Notes: the current at a microdisc after a potential step, at short and long times, and how it separates D from nc for dissolved O2 in an ionic liquid

1. Premises and conventions

I take a flat disc electrode of radius a, flush with an infinite insulating plane z = 0. The ionic liquid fills z > 0. Dissolved O2 has a uniform bulk concentration c at the start, a constant diffusion coefficient D, and moves by diffusion alone. From t = 0 the potential holds the O2 concentration at zero on the whole disc. Each O2 molecule that arrives takes up n electrons. Charging current and background current are taken as subtracted. I count the reduction current I as positive.

I write the concentration as c(1 − u), so that u is the fractional depletion. Then

∂u/∂t = D∇²u for z > 0,
u = 0 at t = 0 and far away,
u = 1 on the disc,
∂u/∂z = 0 on the insulator.

The flux into the disc is Dc(−∂u/∂z), and therefore

I(t) = nFDc q(t), q(t) = ∫disc (−∂u/∂z) dA.   (1)

The quantity q is a length. The dimensionless time is τ = 4Dt/a². My aim is

I/(4nFDca) → (√π/2) τ^(−1/2) + π/4 for τ → 0,   (2)
I/(4nFDca) → 1 + (4/π^(3/2)) τ^(−1/2) for τ → ∞,   (3)

where each right-hand side gives the first two terms of the expansion.

2. The transformed problem, and the shape of q(t)

A hat denotes the Laplace transform, with s > 0. I set v = s û and κ = √(s/D). Then

∇²v = κ²v, v = 1 on the disc, ∂v/∂z = 0 on the insulator, v → 0 far away.

With σ = −∂v/∂z on the disc and Q = ∫disc σ dA, equation (1) gives q̂ = Q/s. The maximum principle gives 0 ≤ v ≤ 1, so σ ≥ 0.

To return from Q to q(t) I need to know that q is decreasing and convex. I close the liquid with an insulated hemisphere of radius L. The operator −D∇², with zero value on the disc and zero flux elsewhere, has orthonormal eigenfunctions φj with eigenvalues λj > 0. The remaining fraction 1 − u starts at 1, so with bj = ∫φj dV its volume integral is Σ bj² exp(−λj t). The rate at which this integral falls is D times the scaled current:

D qL(t) = Σ λj bj² exp(−λj t).

Every term is non-negative, decreasing and convex in t, hence so is qL. At fixed t, qL → q as L → ∞, and a pointwise limit keeps these properties.

3. Long times

The steady state

For κ = 0 I need a density σ0 on the disc whose potential is 1 there. The Green function of the half-space with a reflecting plane is 1/(2πR) for a source on the plane, R being the distance from the source. The condition is

∫disc σ0 dA′/(2πR) = 1 on the disc.   (4)

I try σ0 = 2/(π√(a² − ρ²)), with ρ the distance from the centre. About the chosen field point I use polar coordinates, dA′ = R dR dφ, so the factor 1/R cancels. The two opposite rays at φ and φ + π form one chord, and φ runs from 0 to π. Let h be the half-length of the chord and y the position measured from its midpoint. Then a² − ρ² = h² − y², and

∫ from −h to h of dy/√(h² − y²) = π

for every chord. The left side of (4) is (1/2π)·π·(2/π)·π = 1, as required. The total is

Q0 = ∫ from 0 to a of [2/(π√(a² − ρ²))] 2πρ dρ = 4a.   (5)

The first correction

For κ > 0 the Green function becomes exp(−κR)/(2πR), and σ satisfies

∫disc σ(r′) exp(−κR)/(2πR) dA′ = 1 on the disc.   (6)

I multiply (6) by σ0(r), integrate over the disc and exchange the order of integration:

4a = ∫disc σ(r′) B(r′) dA′, B(r′) = ∫disc σ0(r) exp(−κR)/(2πR) dA.

The exponential obeys 1 − κR ≤ exp(−κR) ≤ 1 − κR + κ²R²/2, and R ≤ 2a on the disc. With (4) and (5) this bounds B:

1 − 2κa/π ≤ B ≤ 1 − 2κa/π + 2κ²a²/π.

Since σ ≥ 0, a weighted mean of B lies between the same bounds. Hence

Q = 4a/(1 − 2κa/π + ε), 0 ≤ ε ≤ 2κ²a²/π,

for κa small enough that the lower bound is positive. Expanding for κ → 0,

Q = 4a[1 + 2κa/π + O(κ²a²)].   (7)

Back to time

Because q decreases and is bounded below by 0, it has a limit, and that limit equals the limit of s q̂ = Q as s → 0. So q → 4a. The difference g = q − 4a is non-negative and decreasing, and (7) gives

ĝ = (Q − 4a)/s ~ [8a²/(π√D)] s^(−1/2) as s → 0.

Karamata's Tauberian theorem, with its monotone-density form, applies to such a g: if ĝ ~ A s^(−1/2) for s → 0, then g ~ A/√(πt) for t → ∞. Therefore

q(t) = 4a + 8a²/(π^(3/2)√(Dt)) + a remainder smaller than t^(−1/2).   (8)

Dividing by 4a and using √(Dt) = a√τ/2, I get 1 + (4/π^(3/2)) τ^(−1/2), which is (3).

4. Short times

A straight edge

At short times the edge of the disc looks straight on the scale of the diffusion length. I first solve the straight-edge problem, then bound the effect of curvature.

Let the electrode occupy x > 0 and the insulator x < 0, both on z = 0. The transformed depletion w obeys w_xx + w_zz = κ²w, subscripts denoting derivatives. I use parabolic coordinates ξ ≥ 0, η ≥ 0 with

x = ξ² − η², z = 2ξη, r = √(x² + z²) = ξ² + η².

The electrode is η = 0 and the insulator is ξ = 0. The equation becomes

w_ξξ + w_ηη = 4κ²(ξ² + η²) w.   (9)

The function G(ξ, η) = exp(2κξη) erfc(√κ(ξ + η)) solves (9). To see it, put m = √κ(ξ + η) and let a prime be the derivative with respect to m. The second derivatives of G add up to

exp(2κξη)[4κ²(ξ² + η²) erfc m + 4κm erfc′m + 2κ erfc″m],

and erfc″m = −2m erfc′m removes the last two terms. Equation (9) does not change under ξ → −ξ, so

w = ½[G(ξ, η) + G(−ξ, η)]   (10)

solves it too. This w is even in ξ, so its normal derivative vanishes on the insulator. On the electrode w = ½[erfc(√κ ξ) + erfc(−√κ ξ)] = 1. Far from the edge it tends to exp(−κz) above the electrode and to 0 above the insulator. All conditions are met.

On the electrode ξ = √x and ∂/∂z = (1/2ξ) ∂/∂η. The flux density there is

σs(x) = κ erf(√(κx)) + √(κ/(πx)) exp(−κx).   (11)

The first term tends to κ far from the edge, which is the flux density of an electrode without edges. The excess σs − κ integrates, with κx = p², to

∫ from 0 to ∞ of (σs − κ) dx = ∫ from 0 to ∞ of [2exp(−p²)/√π − 2p erfc p] dp = 1 − ½ = ½.   (12)

The same substitution gives the first moment,

∫ from 0 to ∞ of x(σs − κ) dx = (1/κ)(½ − 3/8) = 1/(8κ).   (13)

Differentiating (10) along x, I also find

w_x = √(κ/π) (η/r) exp(−κr) ≥ 0.   (14)

The curved edge

Now I lay this solution around the disc by setting x = a − ρ. In cylindrical coordinates the Laplacian has the extra term (1/ρ)∂w/∂ρ = −w_x/ρ, so

∇²w − κ²w = −w_x/ρ.

Green's identity for v and w over the half-space involves the plane z = 0 alone. A thin tube around the axis contributes nothing in the limit, since its area vanishes, and neither does a thin tube around the edge, where the fluxes are integrable. On the disc both functions equal 1; on the insulator both normal derivatives vanish. With dV = 2πρ dρ dz the factor ρ cancels, and

Q = Qw + 2π ∫ from 0 to ∞ dz ∫ from −∞ to a dx v w_x,   (15)

where Qw = 2π ∫ from 0 to a of (a − x)σs dx. Because 0 ≤ v ≤ 1 and w_x ≥ 0, the inner integral lies between 0 and exp(−κz), the total rise of w along x. So

0 ≤ Q − Qw ≤ 2π/κ.   (16)

For Qw I split σs into κ and the excess. Extending the excess integrals from a to infinity changes them by an amount of order exp(−κa), up to powers of κa. With (12) and (13),

Qw = πa²κ + πa − π/(4κ) + exponentially small terms.   (17)

Together, Q = πa²κ + πa + O(1/κ) for κ → ∞. The first term is the disc area times κ. The second is half the perimeter P = 2πa.

Back to time

Let U(x, z, t) be the straight-edge depletion in time and qw(t) its scaled current through the disc, with transform Qw/s. The inverse transforms of s^(−1/2), s^(−1) and s^(−3/2) are 1/√(πt), 1 and 2√(t/π). The influence of the edge at distance x is bounded by a Gaussian in x/√(Dt), so the exponentially small terms in (17) correspond to a part of qw that vanishes as t → 0. Thus

qw(t) = πa²/√(πDt) + πa + terms that vanish as t → 0.   (18)

It remains to show that d = q − qw vanishes as t → 0.

Lower bound. Shifting the electrode edge outwards raises U, so U_x ≥ 0. Laid around the disc, U obeys ∂U/∂t − D∇²U = D U_x/ρ ≥ 0, with the same initial and boundary values as u. Its kink on the axis points upwards, which agrees with this inequality. By comparison U ≥ u. Both equal 1 on the disc, so u falls off at least as steeply there, and d ≥ 0.

Integral bound. For d ≥ 0 and any time T,

∫ from 0 to T of d dt′ ≤ e ∫ from 0 to ∞ of exp(−t′/T) d dt′ ≤ 2πe√D T^(3/2).

The last step is (16) divided by s, taken at s = 1/T.

Pointwise bound. Since q is convex, q(t) is at most its mean over the interval from t − h to t + h. I take h = t(Dt/a²)^(1/3), which is below t/2 for small t. Subtracting qw(t) on both sides,

d(t) ≤ (mean of d) + (mean of qw − qw(t)).

By the integral bound the first mean is at most of order √D t^(3/2)/h, which scales as t^(1/6). In the second bracket the t^(−1/2) part of qw contributes an amount of order h²t^(−5/2), again scaling as t^(1/6); the constant cancels and the rest vanishes. So d → 0, and

q(t) = πa²/√(πDt) + πa + terms that vanish as t → 0.   (19)

In terms of the current, the first part is the Cottrell current nFcπa²√(D/(πt)), and the second is the edge term nFDcP/2. Dividing (19) by 4a and using √(Dt) = a√τ/2 gives (√π/2) τ^(−1/2) + π/4, which is (2).

5. A formula that joins the two limits

With X = τ^(−1/2) I look for a function A + BX + C exp(−kX), k > 0, that has both limits. For X → ∞ the exponential dies out, so A = π/4 and B = √π/2. For X → 0 the value and the slope must match (3):

A + C = 1, B − kC = 4/π^(3/2).

Hence C = 1 − π/4 and k = (√π/2 − 4/π^(3/2))/(1 − π/4). The result is the Shoup–Szabo formula,

I/(4nFDca) ≈ π/4 + (√π/2) τ^(−1/2) + (1 − π/4) exp(−k τ^(−1/2)),   (20)

with C = 0.2146 and k = 0.7823. The limits fix its constants; between them it is an interpolation.

6. Why the transient separates D from nc

In ordinary units the two limits read

short: I = nFc[√π a²√(D/t) + πaD],   (21)
long: I = nFc[4aD + 8a²√D/(π^(3/2)√t)].   (22)

The leading short-time term contains nc√D, and the plateau contains ncD. Either one alone leaves a family of pairs (D, nc). Their ratio does not contain nc, so it fixes D if a is known. The concentration enters through the product nc in every term. The transient therefore gives nc, and splitting it into n and c takes separate knowledge of one of them.

A plot of I against t^(−1/2) also works within either regime. Let A be the intercept and S the slope of the asymptotic line. From (21), D = a²A²/(πS²) at short times. From (22), D = 4a²A²/(π³S²) at long times.

For two readings, I1 at a short time t1 and I2 at a long time t2, I divide (21) by (22). With M = I1/I2 and Y = √D/a, a common factor a²√D cancels:

[√(π/t1) + πY]/[4Y + 8/(π^(3/2)√t2)] = M.

This is linear in Y once the denominator is cleared:

Y = [√(π/t1) − 8M/(π^(3/2)√t2)]/(4M − π), D = a²Y².   (23)

The root is acceptable if numerator and denominator are both positive. Then (22) gives

nc = I2/{F[4aD + 8a²√D/(π^(3/2)√t2)]}.   (24)

7. Numerical illustration: O2 in a model ionic liquid

The readings below are made up for a model liquid, so the results belong to that model. The disc radius is a = 10 μm. After the step, the current is I1 = 20.1 nA at t1 = 5 ms and I2 = 4.17 nA at t2 = 10 s.

The ratio is M = 4.820. The numerator of (23) is 22.88 s^(−1/2) and the denominator is 16.14; both are positive. This gives

Y = 1.417 s^(−1/2),
D = 2.01 × 10⁻¹⁰ m²/s,
nc = 4.98 mol/m³.

I check the regimes with this D. The dimensionless times are τ1 = 0.0402 and τ2 = 80.4, so the first reading lies below τ = 1 and the second above it.

Formula (20), evaluated with the same D and nc, returns 20.12 nA at t1 and 4.173 nA at t2. Both agree with the readings to better than three parts in a thousand, so at these two times the interpolation and the asymptotes give consistent currents.

The two-term limits (2) and (3) are compared with formula (20) in the figure, which shows their relative deviations from it against τ; the vertical lines mark τ1 and τ2 for a = 10 μm and the D found above. Both limits lie below the formula, and their curves cross at τ = 0.61, where each is 4.0 % too low. Each reading falls where the limit used for it has almost joined the formula, while the other limit is clearly off.

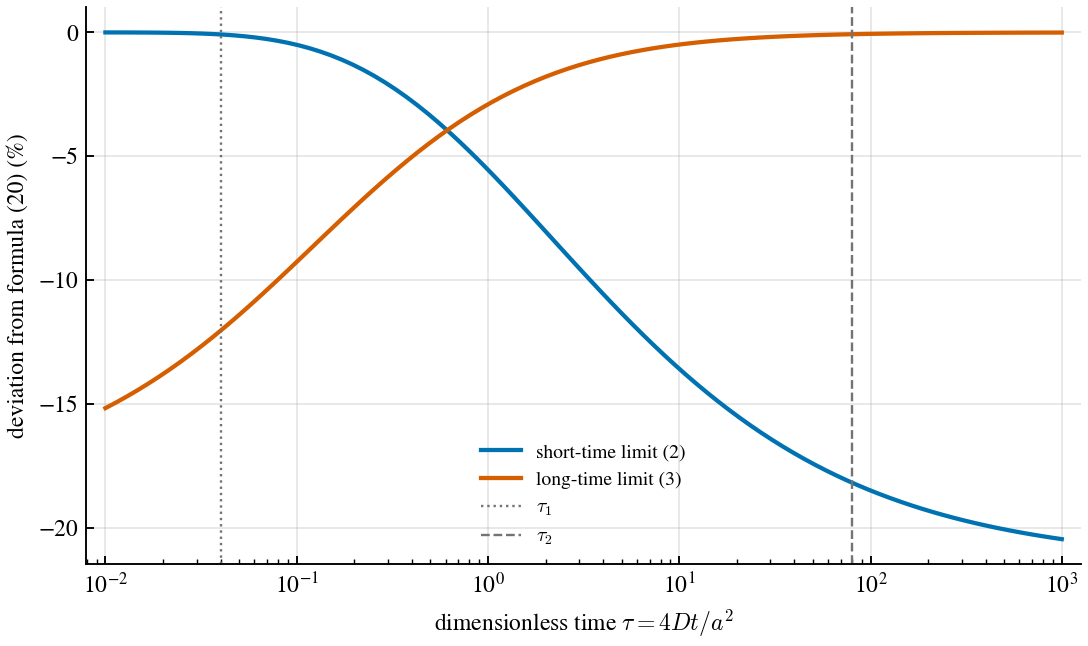

The second terms matter for the answer. If I keep the Cottrell term alone at t1 and the plateau alone at t2, the ratio gives D = πa²/(16M²t1) = 1.69 × 10⁻¹⁰ m²/s, and the plateau then gives nc = 6.39 mol/m³. For these readings that D is too low and that nc too high compared with the two-term values. With the edge term and the slow approach to the plateau included, the pair of readings yields D = 2.01 × 10⁻¹⁰ m²/s and nc = 4.98 mol/m³.